Dear colleague,

The electrons of a channel and the polar vibration of the oxide next to it drive each other through their electric fields. I derive below the two normal frequencies that result at each wavevector, then the make-up of the two modes and their coupling to a channel electron, and I finish with numbers for a model of ZrO$_2$ on silicon.

## Premises and conventions

I use SI units. The elementary charge is $e>0$, the permittivity of vacuum is $\varepsilon_{\rm vac}$, and every other $\varepsilon$ is a relative permittivity. The interface is the plane $z=0$. Each disturbance is the real part of an amplitude times $e^{i(qx-\omega t)}$, with $q>0$ and $\omega>0$. The results hold under the following premises.

1. The oxide fills the half-space $z<0$ and the semiconductor fills $z>0$. This is what I mean by a thick oxide: the model contains no gate electrode and no interfacial layer.
2. The semiconductor, without its channel electrons, is isotropic and has a frequency-independent permittivity $\varepsilon_s>0$.
3. The oxide is isotropic and responds locally. It has one undamped polar mode, whose transverse optical frequency $\omega_{\rm TO}$ does not depend on wavevector. Its electronic polarization follows the field instantaneously and gives the permittivity $\varepsilon_\infty>0$.
4. The channel electrons form a sheet of zero thickness at $z=0$, with areal density $n$, neutralized by fixed charge. They occupy an isotropic parabolic band of mass $m$ and total spin and valley degeneracy $g$. They are at zero temperature and move without collisions in the self-consistent potential.
5. Amplitudes are small, so all equations are linearized.
6. The field is electrostatic, $\mathbf E=-\nabla\phi$. This is the limit $|\varepsilon|\,\omega^2/c^2\ll q^2$ in both media.
7. The wavelength is long: $q\ll k_F$ and $qv_F\ll\omega$, where $k_F$ and $v_F$ are the Fermi wavevector and the Fermi velocity.

## Step 1. The permittivity of the oxide

Let the oxide contain $N$ oscillators per unit volume, each with reduced mass $\mu$, effective charge $e^*$ and relative ionic displacement $\mathbf u$. With $\mathbf E$ the macroscopic field, premise 3 gives the equation of motion and the polarization

$$\mu\ddot{\mathbf u}=-\mu\omega_{\rm TO}^2\mathbf u+e^*\mathbf E,\qquad \mathbf P=Ne^*\mathbf u+\varepsilon_{\rm vac}(\varepsilon_\infty-1)\mathbf E .$$

At frequency $\omega$ the second time derivative becomes a factor $-\omega^2$, so that

$$\mathbf u=\frac{e^*\mathbf E}{\mu(\omega_{\rm TO}^2-\omega^2)} .\tag{1}$$

Insert this in $\mathbf D=\varepsilon_{\rm vac}\mathbf E+\mathbf P$ and write $\mathbf D=\varepsilon_{\rm vac}\varepsilon_{\rm ox}\mathbf E$. The result is

$$\varepsilon_{\rm ox}(\omega)=\varepsilon_\infty+\frac{(\varepsilon_{\rm st}-\varepsilon_\infty)\,\omega_{\rm TO}^2}{\omega_{\rm TO}^2-\omega^2},\qquad (\varepsilon_{\rm st}-\varepsilon_\infty)\,\omega_{\rm TO}^2=\frac{Ne^{*2}}{\varepsilon_{\rm vac}\mu}.\tag{2}$$

The second relation replaces the microscopic constants by the static permittivity $\varepsilon_{\rm st}=\varepsilon_{\rm ox}(0)$ and shows that $\varepsilon_{\rm st}>\varepsilon_\infty$. The function $\varepsilon_{\rm ox}$ vanishes at the longitudinal optical frequency, $\omega_{\rm LO}^2=\omega_{\rm TO}^2\,\varepsilon_{\rm st}/\varepsilon_\infty$, which is the Lyddane–Sachs–Teller relation. It is negative between $\omega_{\rm TO}$ and $\omega_{\rm LO}$.

## Step 2. The charge induced in the sheet

Counting the states inside the Fermi circle gives $n=gk_F^2/4\pi$. The Fermi velocity is $v_F=\hbar k_F/m$, and the density of states per unit area and energy is the constant $\nu=gm/2\pi\hbar^2$. Together these give $n=\nu m v_F^2/2$.

Let $\phi_0$ be the amplitude of the potential in the plane $z=0$. An electron there has the potential energy $U=-e\phi_0$ and feels the force $-iqU$ along $x$. For $q\ll k_F$ the distribution of the electrons obeys the collisionless Boltzmann equation. Write the distribution as $f_0+\delta f$, where $f_0(\mathcal E)$ is a step at the Fermi energy $\mathcal E_F$. Since $\partial f_0/\partial p_x=v_xf_0'$, the linearized equation is

$$-i(\omega-qv_x)\,\delta f-iqU\,v_xf_0'=0 .$$

With $f_0'=-\delta(\mathcal E-\mathcal E_F)$, the disturbance is confined to the Fermi circle, where $v_x=v_F\cos\theta$. Summing $\delta f$ over states gives the change of density

$$\delta n=\nu U\int_0^{2\pi}\frac{d\theta}{2\pi}\,\frac{s\cos\theta}{1-s\cos\theta}=\nu U\left[\frac{1}{\sqrt{1-s^2}}-1\right],\qquad s=\frac{qv_F}{\omega}.$$

To do the integral I wrote the integrand as $1/(1-s\cos\theta)-1$ and used the angular average $1/\sqrt{1-s^2}$ of the first term, valid for $s<1$. In that range the denominator has no zero and the response is real, so the electrons absorb no energy from the wave.

The induced charge per unit area is $\sigma=-e\,\delta n$. The square bracket expands as $s^2/2+3s^4/8+\dots$, and $\nu v_F^2/2=n/m$, so

$$\sigma=e^2\nu\left[\frac{1}{\sqrt{1-s^2}}-1\right]\phi_0=\frac{ne^2q^2}{m\omega^2}\left(1+\frac34s^2+\dots\right)\phi_0 .\tag{3}$$

Premise 7 keeps the leading term:

$$\sigma=\frac{ne^2q^2}{m\omega^2}\,\phi_0 .\tag{4}$$

This is also the response of a fluid whose particles are displaced along $x$ by $\xi$. Newton's law, $-m\omega^2\xi=-eE_x=ieq\phi_0$, gives

$$\xi=-\frac{ieq\,\phi_0}{m\omega^2},\tag{5}$$

and the continuity equation, $\delta n=-iqn\xi$, then reproduces Eq. (4). In the long-wavelength limit I may therefore describe the sheet by the displacement $\xi$.

## Step 3. Matching the fields at the interface

By an interface mode I mean a solution that puts no charge into the volume of either medium and that decays away from the interface on both sides. Its potential obeys Laplace's equation, which for our waves reads $\partial_z^2\phi=q^2\phi$. The decaying solution that is continuous at $z=0$ has the amplitude

$$\phi(z)=\phi_0\,e^{-q|z|}.$$

The field components are $E_x=-iq\phi$ on both sides, $E_z=q\phi$ in the semiconductor and $E_z=-q\phi$ in the oxide. The tangential field is thus continuous.

The remaining boundary condition is Gauss's law, $D_z(0^+)-D_z(0^-)=\sigma$. The polarization charges of both media are already contained in $\mathbf D$, so $\sigma$ is the charge of the channel electrons. Inserting the normal fields gives

$$\varepsilon_{\rm vac}\,q\,[\varepsilon_s+\varepsilon_{\rm ox}(\omega)]\,\phi_0=\sigma .\tag{6}$$

Equation (4) gives the charge that the potential induces, and Eq. (6) gives the charge that is needed to sustain that potential. A free oscillation with $\phi_0\neq0$ exists when the two agree:

$$\varepsilon_s+\varepsilon_{\rm ox}(\omega)=\frac{ne^2q}{\varepsilon_{\rm vac}\,m\,\omega^2}.\tag{7}$$

## Step 4. The two uncoupled modes

Two special cases of Eq. (7) supply the frequencies in which I express the general solution. I abbreviate $\varepsilon_h=\varepsilon_s+\varepsilon_\infty$.

First remove the electrons. With $n=0$, Eqs. (2) and (7) give $\varepsilon_h(\omega^2-\omega_{\rm TO}^2)=(\varepsilon_{\rm st}-\varepsilon_\infty)\,\omega_{\rm TO}^2$. The solution is the surface optical phonon,

$$\omega_{\rm SO}^2=\omega_{\rm TO}^2\,\frac{\varepsilon_s+\varepsilon_{\rm st}}{\varepsilon_s+\varepsilon_\infty}.\tag{8}$$

It does not depend on $q$. It lies between $\omega_{\rm TO}$ and $\omega_{\rm LO}$, because it requires the negative value $\varepsilon_{\rm ox}=-\varepsilon_s$.

Next restore the electrons and clamp the ions, so that $\varepsilon_{\rm ox}=\varepsilon_\infty$. Equation (7) then gives the two-dimensional plasmon,

$$\omega_p^2=\frac{ne^2q}{\varepsilon_{\rm vac}\,m\,(\varepsilon_s+\varepsilon_\infty)}.\tag{9}$$

Its frequency is proportional to $\sqrt{nq}$. As a measure of the polar strength of the interface I also define a positive frequency $\Delta$ by

$$\Delta^2=\omega_{\rm SO}^2-\omega_{\rm TO}^2=\frac{\varepsilon_{\rm st}-\varepsilon_\infty}{\varepsilon_h}\,\omega_{\rm TO}^2 .\tag{10}$$

## Step 5. The coupled modes

Now let ions and electrons move together. Put $\lambda=\omega^2$, insert Eq. (2) in Eq. (7) and divide by $\varepsilon_h$. With the definitions (9) and (10) the mode condition becomes

$$F(\lambda)\equiv1+\frac{\Delta^2}{\omega_{\rm TO}^2-\lambda}-\frac{\omega_p^2}{\lambda}=0 .\tag{11}$$

Multiplication by $\lambda(\lambda-\omega_{\rm TO}^2)$ turns $F$ into $\lambda(\lambda-\omega_{\rm TO}^2)-\Delta^2\lambda-\omega_p^2(\lambda-\omega_{\rm TO}^2)$. Collecting powers of $\lambda$ and using $\omega_{\rm TO}^2+\Delta^2=\omega_{\rm SO}^2$, I obtain

$$Q(\lambda)\equiv\lambda^2-(\omega_{\rm SO}^2+\omega_p^2)\,\lambda+\omega_p^2\,\omega_{\rm TO}^2=0 .\tag{12}$$

For $n>0$ the multiplication has introduced no false root, because $Q(0)=\omega_p^2\omega_{\rm TO}^2$ and $Q(\omega_{\rm TO}^2)=-\omega_{\rm TO}^2\Delta^2$ are both nonzero. The discriminant is

$$(\omega_{\rm SO}^2+\omega_p^2)^2-4\omega_p^2\omega_{\rm TO}^2=(\omega_{\rm SO}^2-\omega_p^2)^2+4\omega_p^2\Delta^2>0,$$

so the two roots are real and distinct. Their sum and their product are positive, so both roots are positive. I call them $\omega_+^2$ and $\omega_-^2$, with $\omega_+>\omega_->0$. Comparing Eq. (12) with $Q=(\lambda-\omega_+^2)(\lambda-\omega_-^2)$ and taking the positive square root of the product gives the result:

$$\boxed{\;\omega_+^2+\omega_-^2=\omega_{\rm SO}^2+\omega_p^2,\qquad \omega_+\,\omega_-=\omega_p\,\omega_{\rm TO}\;}\tag{13}$$

The individual frequencies follow on adding twice the product to the sum, or subtracting it. This gives $(\omega_+\pm\omega_-)^2=(\omega_p\pm\omega_{\rm TO})^2+\Delta^2$, and hence

$$\omega_\pm=\frac12\left[\sqrt{(\omega_p+\omega_{\rm TO})^2+\Delta^2}\pm\sqrt{(\omega_p-\omega_{\rm TO})^2+\Delta^2}\right].\tag{14}$$

## What the two relations imply

**Ordering.** The polynomial $Q$ is negative between its roots and positive outside them. We have seen that $Q(\omega_{\rm TO}^2)<0$, and substitution gives $Q(\omega_{\rm SO}^2)=Q(\omega_p^2)=-\omega_p^2\Delta^2<0$. All three frequencies therefore lie between the branches:

$$\omega_-<\min(\omega_p,\omega_{\rm TO}),\qquad \omega_+>\max(\omega_p,\omega_{\rm SO}).\tag{15}$$

In particular, neither branch enters the interval from $\omega_{\rm TO}$ to $\omega_{\rm SO}$.

**Closest approach.** By Eq. (14) the separation of the branches is $\sqrt{(\omega_p-\omega_{\rm TO})^2+\Delta^2}$. Its smallest value is $\Delta$, which does not depend on the electron density. It is reached where $\omega_p=\omega_{\rm TO}$, at the wavevector

$$q_*=\frac{\varepsilon_{\rm vac}\,\varepsilon_h\,m\,\omega_{\rm TO}^2}{ne^2}.\tag{16}$$

**Slow plasmon.** Let $\omega_p\ll\omega_{\rm SO}$, within premises 6 and 7. To lowest order $\omega_+=\omega_{\rm SO}$. The product in Eq. (13) then fixes $\omega_-$, and the sum gives the first correction to $\omega_+$:

$$\omega_-^2\simeq\omega_p^2\,\frac{\omega_{\rm TO}^2}{\omega_{\rm SO}^2}=\frac{ne^2q}{\varepsilon_{\rm vac}\,m\,(\varepsilon_s+\varepsilon_{\rm st})},\qquad \omega_+^2\simeq\omega_{\rm SO}^2+\omega_p^2\,\frac{\Delta^2}{\omega_{\rm SO}^2}.$$

The lower mode is the plasmon of Eq. (9) with $\varepsilon_{\rm st}$ in place of $\varepsilon_\infty$: the ions follow the slow oscillation and screen it with the static permittivity.

**Fast plasmon.** Let $\omega_p\gg\omega_{\rm SO}$, again within those premises. To lowest order $\omega_+=\omega_p$, and the product gives $\omega_-=\omega_{\rm TO}$. Using the sum and then the product once more yields

$$\omega_+^2\simeq\omega_p^2+\Delta^2,\qquad \omega_-^2\simeq\omega_{\rm TO}^2\left(1-\frac{\Delta^2}{\omega_p^2}\right).\tag{17}$$

**A relation for your data.** Eliminating $\omega_p$ between the two parts of Eq. (13) leaves

$$\omega_+^2+\omega_-^2=\omega_{\rm SO}^2+\frac{(\omega_+\omega_-)^2}{\omega_{\rm TO}^2}.$$

If you record both frequencies at several densities or wavevectors, the model puts the sum of their squares on a straight line against the square of their product. The intercept is $\omega_{\rm SO}^2$ and the slope is $1/\omega_{\rm TO}^2$. You can thus extract both without knowing $n$, $m$ or $q$.

## The make-up of the modes

I measure the electronic share of a mode by its kinetic energy. A quantity of complex amplitude $X$ has the mean square $|X|^2/2$. From Eqs. (5) and (9), the mean kinetic energy of the electrons per unit area is

$$K_{\rm el}=\tfrac14\,nm\,\omega^2|\xi|^2=C\,\frac{\omega_p^2}{\omega^2},\qquad C=\tfrac14\,\varepsilon_{\rm vac}\varepsilon_h\,q\,|\phi_0|^2 .$$

In the oxide $|E_x|^2+|E_z|^2=2q^2|\phi_0|^2e^{2qz}$, and the integral of this over $z<0$ is $q|\phi_0|^2$. Equations (1), (2) and (10) then give for the ions

$$K_{\rm ion}=\tfrac14\,N\mu\,\omega^2\int_{-\infty}^0|\mathbf u|^2\,dz=C\,\frac{\Delta^2\omega^2}{(\omega_{\rm TO}^2-\omega^2)^2}.$$

Differentiating Eq. (11) shows that $K_{\rm el}+K_{\rm ion}=C\lambda F'(\lambda)$. Since $F=Q/[\lambda(\lambda-\omega_{\rm TO}^2)]$ and $Q'=\pm(\omega_+^2-\omega_-^2)$ at the two roots, the total mean kinetic energy of a mode is $C/w_\pm$, where

$$w_+=\frac{\omega_+^2-\omega_{\rm TO}^2}{\omega_+^2-\omega_-^2},\qquad w_-=\frac{\omega_{\rm TO}^2-\omega_-^2}{\omega_+^2-\omega_-^2}.\tag{18}$$

These weights add up to one, and both are positive by Eq. (15). The electronic share is $\eta_\pm=K_{\rm el}/(K_{\rm el}+K_{\rm ion})=w_\pm\omega_p^2/\omega_\pm^2$. The product rule in Eq. (13) reduces it to

$$\eta_+=\frac{\omega_p^2-\omega_-^2}{\omega_+^2-\omega_-^2},\qquad \eta_-=\frac{\omega_+^2-\omega_p^2}{\omega_+^2-\omega_-^2}.\tag{19}$$

The two shares also add up to one. By the sum rule in Eq. (13), $\eta_--\eta_+$ has the sign of $\omega_{\rm SO}^2-\omega_p^2$. The lower mode is therefore mainly electronic for $\omega_p<\omega_{\rm SO}$ and mainly ionic for $\omega_p>\omega_{\rm SO}$.

You can obtain the share from the density dependence of the frequency. Varying $\omega_p^2$ in Eq. (11) gives $F'\,d\lambda=d(\omega_p^2)/\lambda$. At fixed $q$ we have $\omega_p^2\propto n$, so

$$\frac{\partial\ln\omega_\pm}{\partial\ln n}=\frac{\eta_\pm}{2}.\tag{20}$$

Both branches thus rise with density, each at a relative rate set by its electronic share.

## The coupling to a channel electron

An electron in the plane $z=0$ is scattered by a mode through the potential energy $-e\phi$. For an interface of area $A$, I quantize each mode as a harmonic oscillator with annihilation operator $b$ and write this energy as $M_\pm(b\,e^{iqx}+b^\dagger e^{-iqx})$.

A classical wave in which $b$ has the amplitude $\beta$ then has $e|\phi_0|=2|M_\pm\beta|$ and carries the energy $\hbar\omega_\pm|\beta|^2$. The energy of a harmonic normal mode is also twice its mean kinetic energy, here $2AC/w_\pm$. Equating the two expressions gives

$$|M_\pm|^2=\frac{e^2\,\hbar\omega_\pm}{2\varepsilon_{\rm vac}\varepsilon_h\,qA}\,w_\pm .\tag{21}$$

For $n\to0$ we have $\omega_+\to\omega_{\rm SO}$ and $w_+\to\Delta^2/\omega_{\rm SO}^2$. Equation (21) then becomes the coupling to the bare surface phonon,

$$|M_0|^2=\frac{e^2\,\hbar\omega_{\rm SO}}{2\varepsilon_{\rm vac}\,qA}\left[\frac{1}{\varepsilon_s+\varepsilon_\infty}-\frac{1}{\varepsilon_s+\varepsilon_{\rm st}}\right].\tag{22}$$

For a fast plasmon, Eqs. (17) and (18) give $w_-\simeq\omega_{\rm TO}^2\Delta^2/\omega_p^4$, which tends to zero. The sheet then screens the potential of the lower mode, and the ions oscillate at their field-free frequency $\omega_{\rm TO}$.

## Numbers for a model of ZrO$_2$ on silicon

Take the density $n$ = 5 × 10¹² cm$^{-2}$. For $\varepsilon_s$ I use the static dielectric constant of silicon, 11.7 (compiled value at 300 K, Ioffe Institute). I represent the ZrO$_2$ by a one-mode model oxide with the assumed parameters $\varepsilon_\infty$ = 4, $\varepsilon_{\rm st}$ = 24 and $\hbar\omega_{\rm TO}$ = 30 meV. For the channel I assume a mass of 0.2 free-electron masses and a degeneracy $g$ = 4. All the results that follow belong to this model.

The oxide has $\hbar\omega_{\rm LO}$ = 73.5 meV. Equations (8) and (10) give $\hbar\omega_{\rm SO}$ = 45.2 meV and $\hbar\Delta$ = 33.9 meV. The sheet has $k_F$ = 0.396 nm$^{-1}$ and $v_F$ = 2.29 × 10⁵ m/s. By Eq. (16) the branches come closest at $q_*$ = 0.0410 nm$^{-1}$, a wavelength of 153 nm. Equations (9), (14) and (19) give the following values, with $q_*$ in the third row.

| $q$ (nm$^{-1}$) | $\hbar\omega_p$ (meV) | $\hbar\omega_-$ (meV) | $\hbar\omega_+$ (meV) | $\eta_-$ | $qv_F/\omega_-$ |
|---|---|---|---|---|---|
| 0.01 | 14.8 | 9.5 | 46.6 | 0.94 | 0.16 |
| 0.02 | 21.0 | 13.1 | 48.1 | 0.87 | 0.23 |
| 0.0410 | 30.0 | 17.5 | 51.4 | 0.75 | 0.35 |
| 0.05 | 33.1 | 18.8 | 52.8 | 0.69 | 0.40 |

The small parameters of premises 6 and 7 follow from these entries. In the first row, the largest value of $|\varepsilon|\,\omega^2/c^2q^2$ over both media and both branches is 0.0065. In the last row $q/k_F$ = 0.13. For that row I have also solved Eq. (6) numerically with the unexpanded charge of Eq. (3). This raises $\omega_-$ by 4.1 percent and $\omega_+$ by 0.24 percent above the long-wavelength values in the table.

Compared with the uncoupled plasmon $\omega_p$ and the surface phonon $\omega_{\rm SO}$, the two long-wavelength branches of Eq. (14) are pushed apart, as the plot against $q$ shows for this model at $n$ = 5 × 10¹² cm$^{-2}$. The upper branch $\omega_+$ rises from $\omega_{\rm SO}$, while the lower branch $\omega_-$ stays below both $\omega_p$ and $\omega_{\rm TO}$. Their separation is smallest at $q_*$, where $\omega_p$ crosses $\omega_{\rm TO}$, and there amounts to $\hbar\Delta$ = 33.9 meV.

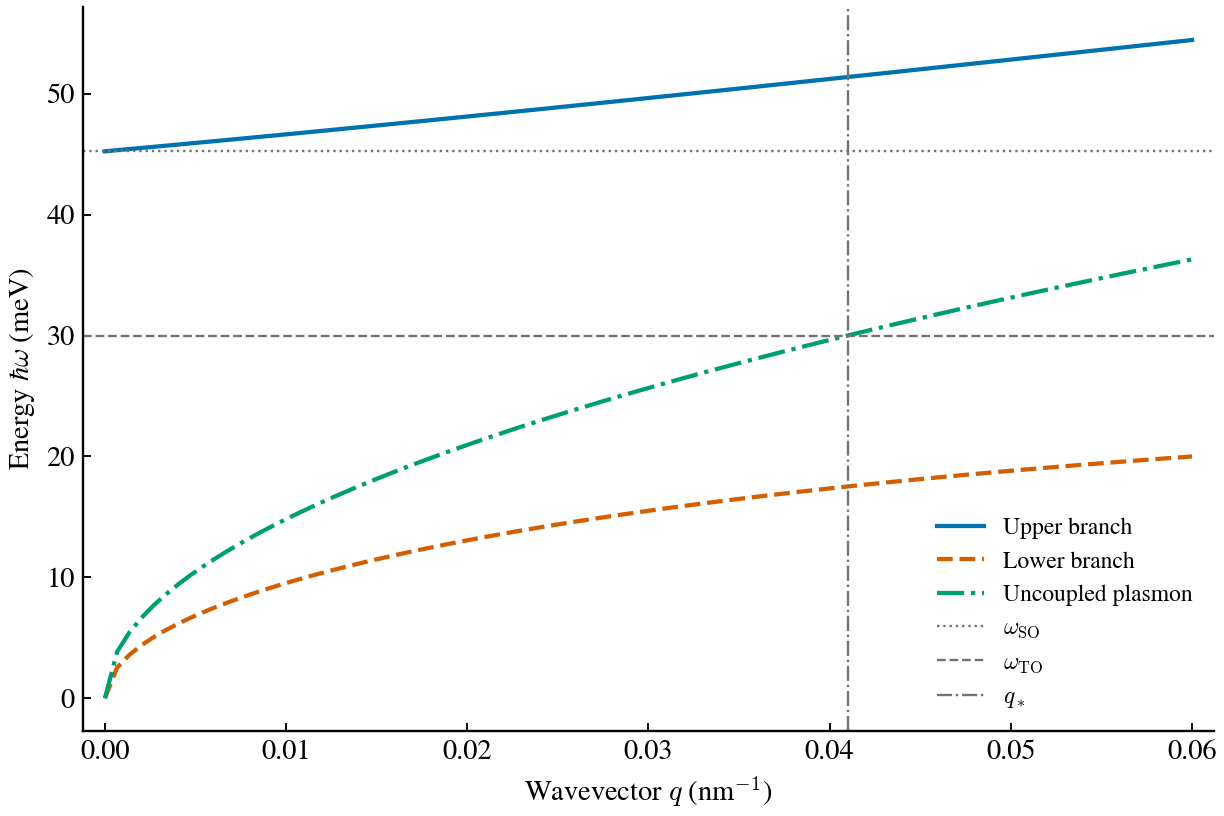

The lower branch is mainly electronic in all four rows. At $q_*$, Eq. (20) gives logarithmic slopes with density of 0.37 for the lower branch and 0.13 for the upper one. At this wavevector a channel electron of the model meets, in place of one surface phonon at 45.2 meV, two modes at 17.5 meV and 51.4 meV. By Eqs. (21) and (22), their squared couplings are 0.18 and 1.5 times that of the bare phonon, respectively.